# Folding the momentum density of a crystal: from zeros of $B(\mathbf R)$ to the neck of a copper-type Fermi surface

The momentum density of the electrons in a crystal extends over all momenta. Adding its values at points that differ by reciprocal lattice vectors removes the shape of the wave functions and leaves a count of occupied bands. This Lock–Crisp–West folding is derived below, together with its counterpart in real space. It is then used to find the radius and the opening of a Fermi-surface neck in a model interconnect metal.

## 1. Premises and conventions

1. The electrons are independent and occupy Bloch states $\psi_{n\mathbf k}$ with occupations $0\le f_{n\mathbf k}\le 1$. Spin is a good label. Formulas hold for one spin direction until both are added.
2. The crystal has $N_c$ primitive cells of volume $\Omega$, so $V=N_c\Omega$, with periodic boundary conditions. It contains $N_i$ cells along the primitive vector $\mathbf a_i$, and $N_c=N_1N_2N_3$.
3. $\mathbf R$ is a lattice vector and $\mathbf G$ a reciprocal lattice vector, with $e^{i\mathbf G\cdot\mathbf R}=1$. The vector $\mathbf k$ lies in one primitive cell of reciprocal space, called the zone.
4. $\mathbf p$ is a wavevector; the momentum is $\hbar\mathbf p$. The momentum density $n(\mathbf p)$ is the mean number of electrons in the plane wave $V^{-1/2}e^{i\mathbf p\cdot\mathbf r}$.

## 2. The momentum density of Bloch electrons

By Bloch's theorem, $\psi_{n\mathbf k}$ is $e^{i\mathbf k\cdot\mathbf r}$ times a lattice-periodic function. A Fourier series of the periodic factor gives

$$\psi_{n\mathbf k}(\mathbf r)=\frac{1}{\sqrt V}\sum_{\mathbf G}c_{n\mathbf G}(\mathbf k)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}.$$

The plane waves allowed by the boundary conditions are orthonormal in $V$. Normalization of $\psi_{n\mathbf k}$ therefore means

$$\sum_{\mathbf G}|c_{n\mathbf G}(\mathbf k)|^2=1 .$$

Each allowed $\mathbf p$ can be written in one way as $\mathbf p=\mathbf k+\mathbf G$ with $\mathbf k$ in the zone. The overlap of this plane wave with $\psi_{n\mathbf k'}$ vanishes for $\mathbf k'\ne\mathbf k$ and equals $c_{n\mathbf G}(\mathbf k)$ for $\mathbf k'=\mathbf k$. Weighting the squared overlaps with the occupations gives

$$n(\mathbf k+\mathbf G)=\sum_n f_{n\mathbf k}\,|c_{n\mathbf G}(\mathbf k)|^2 .$$

## 3. The folding theorem

Sum over $\mathbf G$. All terms are non-negative, so the sums over $\mathbf G$ and $n$ may be exchanged:

$$F(\mathbf k)\equiv\sum_{\mathbf G}n(\mathbf k+\mathbf G)=\sum_n f_{n\mathbf k}\sum_{\mathbf G}|c_{n\mathbf G}(\mathbf k)|^2=\sum_n f_{n\mathbf k}.$$

The coefficients have dropped out by normalization. The folded density $F$ is periodic in reciprocal space, because shifting $\mathbf k$ by a reciprocal lattice vector relabels the terms of the sum.

At zero temperature two cases follow.

- **Insulator.** The Fermi level lies in a gap, so the same number $M$ of bands is filled at each $\mathbf k$. Then $F(\mathbf k)=M$ throughout the zone.
- **Metal with one partly filled band.** With $M$ filled bands below it, $F(\mathbf k)=M+\theta(\mathbf k)$, where $\theta=1$ in the occupied part of the zone and $\theta=0$ elsewhere. The step in $F$ is the Fermi surface.

## 4. The same statement in real space

Define the transform of the momentum density, normalized per cell, by

$$B(\mathbf r)=\frac1{N_c}\sum_{\mathbf p}n(\mathbf p)\,e^{i\mathbf p\cdot\mathbf r}\;\longrightarrow\;\frac{\Omega}{(2\pi)^3}\int n(\mathbf p)\,e^{i\mathbf p\cdot\mathbf r}\,d^3p .$$

The arrow is the limit of a large crystal, in which $\sum_{\mathbf p}$ becomes $V(2\pi)^{-3}\int d^3p$. With this normalization $B(0)$ is the number of electrons per cell and spin.

Set $\mathbf r=\mathbf R$ and $\mathbf p=\mathbf k+\mathbf G$. Since $e^{i\mathbf G\cdot\mathbf R}=1$, the phase does not depend on $\mathbf G$, and the sum over $\mathbf G$ produces $F$:

$$B(\mathbf R)=\frac1{N_c}\sum_{\mathbf k}F(\mathbf k)\,e^{i\mathbf k\cdot\mathbf R}.$$

Thus $B$ at the lattice vectors contains the Fourier coefficients of the folded density.

**Zeros for an insulator.** Write $\mathbf R=\sum_i l_i\mathbf a_i$ and $\mathbf k=\sum_i (m_i/N_i)\mathbf b_i$, where $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ and $m_i=0,\dots,N_i-1$. The lattice sum factorizes into geometric sums,

$$\frac1{N_i}\sum_{m_i=0}^{N_i-1}e^{2\pi i m_il_i/N_i}=\begin{cases}1,& l_i \text{ a multiple of } N_i,\\0,&\text{otherwise.}\end{cases}$$

In the second case the numerator $e^{2\pi i l_i}-1$ of the summed series is zero while the denominator $e^{2\pi i l_i/N_i}-1$ is not. Lattice vectors that differ by a period of the boundary conditions count as the same vector. With $F=M$ this gives

$$B(\mathbf R)=M\,\delta_{\mathbf R,0}\qquad\text{(insulator)}.$$

**Fermi volume for a metal.** With $F=M+\theta$, in the limit of a large crystal,

$$B(\mathbf R)=M\,\delta_{\mathbf R,0}+\frac{\Omega}{(2\pi)^3}\int_{\rm occ}e^{i\mathbf k\cdot\mathbf R}\,d^3k .$$

The integral runs over the occupied part of the zone for the partly filled band. At nonzero lattice vectors, $B$ is therefore the transform of the Fermi volume.

**Inversion.** Multiply $B(\mathbf R)$ by $e^{-i\mathbf k\cdot\mathbf R}$ and sum over the $N_c$ distinct lattice vectors. The same geometric sums, now over $l_i$, select $\mathbf k'=\mathbf k$:

$$F(\mathbf k)=\sum_{\mathbf R}B(\mathbf R)\,e^{-i\mathbf k\cdot\mathbf R}.$$

If $B$ vanishes at all nonzero lattice vectors, $F$ is constant. The zeros and the constancy of the folded density are thus equivalent.

## 5. A one-dimensional check

Take a chain of period $a$ and place in each cell the orbital $w(x)=a^{-1/2}$ for $|x|<a/2$ and zero outside. The orbitals of different cells do not overlap, so the Bloch sums $N_c^{-1/2}\sum_R e^{ikR}w(x-R)$ are orthonormal. The derivation used the Bloch form, normalization and the occupations, so it applies to these states. Their overlap with a plane wave of $p=k+G$ is

$$c_G(k)=\frac1a\int_{-a/2}^{a/2}e^{-ipx}\,dx=\frac{\sin(pa/2)}{pa/2}.$$

For the filled band, $n(p)=c_G(k)^2$. Folding gives

$$\sum_{m=-\infty}^{\infty}\frac{\sin^2(ka/2)}{(ka/2+m\pi)^2}=1 .$$

The transform of $n(p)$ is the overlap of $w$ with its shifted copy:

$$B(r)=\begin{cases}1-|r|/a,&|r|<a,\\0,&|r|\ge a.\end{cases}$$

It vanishes at each nonzero lattice vector, but not at all points between $0$ and $a$. The theorem fixes $B$ at lattice vectors; between them, $B$ depends on the wave functions.

Now fill the same band for $|k|<k_F$, with $k_F<\pi/a$. For $R\ne0$,

$$B(R)=\frac a{2\pi}\int_{-k_F}^{k_F}e^{ikR}\,dk=\frac{a\sin(k_FR)}{\pi R}.$$

The shape of the orbital has disappeared from these values, and the Fermi wavevector remains.

## 6. Folding data of finite resolution

Let the recorded density be the true density convolved with a normalized isotropic Gaussian of standard deviation $\sigma$ along each axis:

$$g_\sigma(\mathbf q)=\frac{e^{-q^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}},\qquad n_\sigma(\mathbf p)=\int g_\sigma(\mathbf q)\,n(\mathbf p-\mathbf q)\,d^3q .$$

The Gaussian does not depend on $\mathbf G$, so summing over $\mathbf G$ under the integral gives

$$F_\sigma(\mathbf k)=\int g_\sigma(\mathbf q)\,F(\mathbf k-\mathbf q)\,d^3q .$$

Folding and smoothing can be done in either order. A constant part of $F$ passes through unchanged, because $g_\sigma$ integrates to one.

By the convolution theorem, $B$ is multiplied by the transform of the Gaussian, so $B_\sigma(\mathbf r)=B(\mathbf r)\,e^{-\sigma^2r^2/2}$. The zeros at lattice vectors survive. A further Gaussian filter of width $\tau$ multiplies $B_\sigma$ by $e^{-\tau^2r^2/2}$, which gives the total width $\sqrt{\sigma^2+\tau^2}$. One data set can therefore be read at two resolutions.

For an fcc crystal with cubic lattice constant $a$, the centre of a hexagonal zone face is $\mathbf k_L=(\pi/a)(1,1,1)$. The lattice vectors are $\mathbf R=(a/2)(l_1,l_2,l_3)$ with integers $l_i$ of even sum. Hence $\mathbf k_L\cdot\mathbf R=\pi(l_1+l_2+l_3)/2$ is a multiple of $\pi$, and the inversion formula becomes a sum with signs:

$$F_\sigma(\mathbf k_L)=\sum_{\mathbf R}(-1)^{(l_1+l_2+l_3)/2}\,B(\mathbf R)\,e^{-\sigma^2R^2/2}.$$

The folded reading at $L$ can thus be obtained from $n_\sigma(\mathbf p)$ or from $B(\mathbf R)$.

## 7. What a neck does to the folded reading

**Shape of the neck.** Let the partly filled band be nondegenerate and smooth at $L$, and put $\mathbf k=\mathbf k_L+\mathbf q$. Inversion symmetry gives $E(\mathbf k)=E(-\mathbf k)$. Since $2\mathbf k_L$ is a reciprocal lattice vector, $E(\mathbf k_L+\mathbf q)=E(\mathbf k_L-\mathbf q)$, and the linear term vanishes. The threefold axis along $[111]$ makes the quadratic term isotropic in the plane normal to it and forbids a coupling between $q_z$, taken along the axis, and the in-plane part $\mathbf q_\perp$.

The model takes the saddle form

$$E=E_L+\alpha q_\perp^2-\beta q_z^2,\qquad \alpha,\beta>0,$$

with a Fermi energy $E_F>E_L$. The occupied states $E<E_F$ then satisfy

$$q_\perp^2<r^2+\eta q_z^2,\qquad r^2=\frac{E_F-E_L}{\alpha},\qquad \eta=\frac\beta\alpha .$$

Here $r$ is the neck radius in the zone face, and $\eta$ describes how fast the neck opens away from the face.

**Smoothed occupancy.** At fixed $q_z$, the in-plane Gaussian weight inside a circle of radius $\rho$ is

$$\int_0^\rho \frac{q}{\sigma^2}\,e^{-q^2/2\sigma^2}\,dq=1-e^{-\rho^2/2\sigma^2}.$$

Insert $\rho^2=r^2+\eta q_z^2$ and average over $q_z$. The unoccupied weight seen from $L$ is

$$v(\sigma)=\int_{-\infty}^{\infty}\frac{e^{-q_z^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}\,e^{-(r^2+\eta q_z^2)/2\sigma^2}\,dq_z=\frac{e^{-r^2/2\sigma^2}}{\sqrt{1+\eta}} .$$

For equal spin occupations, the folded reading for both spins is $S=2F_\sigma(\mathbf k_L)=2(M+1-v)$. Hence

$$v=M+1-\frac S2 .$$

**Solving for the geometry.** Let $v_1,v_2$ belong to the widths $\sigma_1<\sigma_2$. Dividing the two expressions for $v$ cancels $\sqrt{1+\eta}$. Taking the logarithm gives

$$r^2=\frac{2\ln(v_2/v_1)}{D},\qquad D=\frac1{\sigma_1^2}-\frac1{\sigma_2^2}.$$

The square of the first expression then gives

$$\eta=\frac{e^{-r^2/\sigma_1^2}}{v_1^2}-1 .$$

## 8. Numerical illustration: a copper-type neck

Consider a model fcc interconnect metal of copper type with one atom per primitive cell. Its assumed lattice constant is $a=$ 0.36 nm. An assumed number $M=$ 5 of valence bands is filled, and one further band holds one electron per atom. The folded density is normalized so that its zone average, both spins together, is $2M+1=$ 11.

The illustrative data have resolution $\sigma_1=$ 1.2 nm$^{-1}$. An added filter of width $\tau=$ 1.6 nm$^{-1}$ gives $\sigma_2=\sqrt{\sigma_1^2+\tau^2}=$ 2 nm$^{-1}$. The folded readings at $L$ are:

| Width (nm$^{-1}$) | Folded reading $S$ | Unoccupied weight $v$ |
|---|---|---|
| 1.2 | 11.86 | 0.0700 |
| 2 | 11.39 | 0.305 |

**Radius and opening.** The width factor is $D=$ 0.444 nm$^2$. The formulas of Section 7 give

- neck radius $r=$ 2.57 nm$^{-1}$,
- opening parameter $\eta=$ 1.05.

**Comparison with a sphere.** A Fermi sphere with the same one electron per atom satisfies $2(4\pi k_F^3/3)/(2\pi)^3=4/a^3$, because the cubic cell holds four atoms. Hence $k_F=(12\pi^2)^{1/3}/a=$ 13.6 nm$^{-1}$. The distance from the zone centre to $L$ is $\sqrt3\,\pi/a=$ 15.1 nm$^{-1}$, which is larger, so the sphere does not reach the face. The neck radius found from the folded data is 0.189 of $k_F$.

**Effect of a reading error.** Differentiating $r^2D=2\ln(v_2/v_1)$ with $\delta v_1=-\delta S_1/2$ gives, to first order,

$$\delta r=\frac{\delta S_1}{2rDv_1}.$$

An error of 0.01 in the first reading shifts $r$ by 0.062 nm$^{-1}$. The same error in the second reading shifts $r$ in the opposite direction by 0.014 nm$^{-1}$, since $v_2$ then replaces $v_1$ in the denominator.

**Reach of the neck model.** Suppose the saddle form describes the occupancy within $4\sigma_2=$ 8 nm$^{-1}$ of $L$ and is unspecified farther out. The Gaussian weight beyond $x$ standard deviations is

$$W(x)=\sqrt{\frac2\pi}\int_x^\infty t^2e^{-t^2/2}\,dt=\operatorname{erfc}\!\left(\frac{x}{\sqrt2}\right)+\sqrt{\frac2\pi}\,x\,e^{-x^2/2},$$

by integration by parts. Occupancies lie between zero and one, so the unspecified region changes the second reading by at most $2W(4)=$ 0.0023. This is below the reading error considered above. For the first reading the bound is smaller still, because the same distance spans more standard deviations.

Under these premises, two folded readings at one point of the zone determine both the radius of the model neck and its opening.

Compared with the opening neck found from both readings, a straight neck ($\eta=0$) fitted to the first reading alone gives too low a folded reading at the second width: 11.23 instead of 11.39. The plot shows $S$ against the width $\sigma$ for $M=$ 5, with $r=$ 2.57 nm$^{-1}$ and $\eta=$ 1.05 for the opening neck and a radius of 2.77 nm$^{-1}$ for the straight one. Both curves pass through the first reading, and only the second tells them apart.

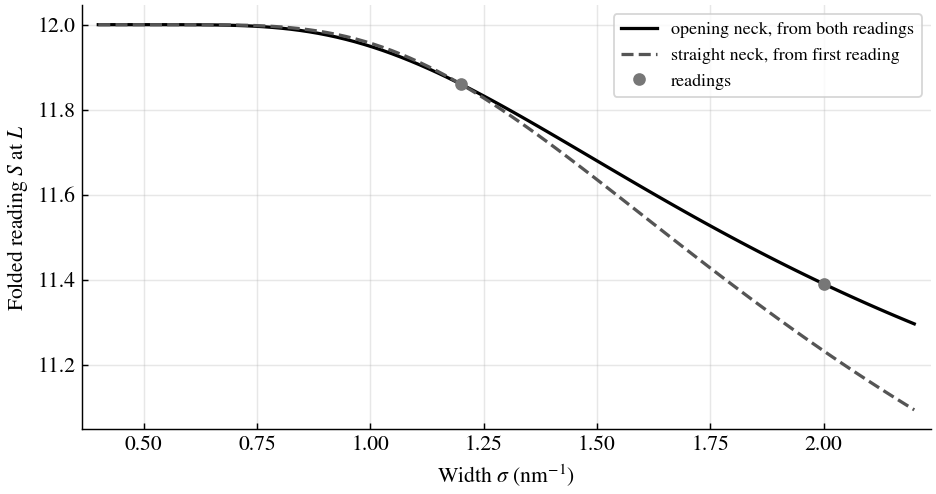

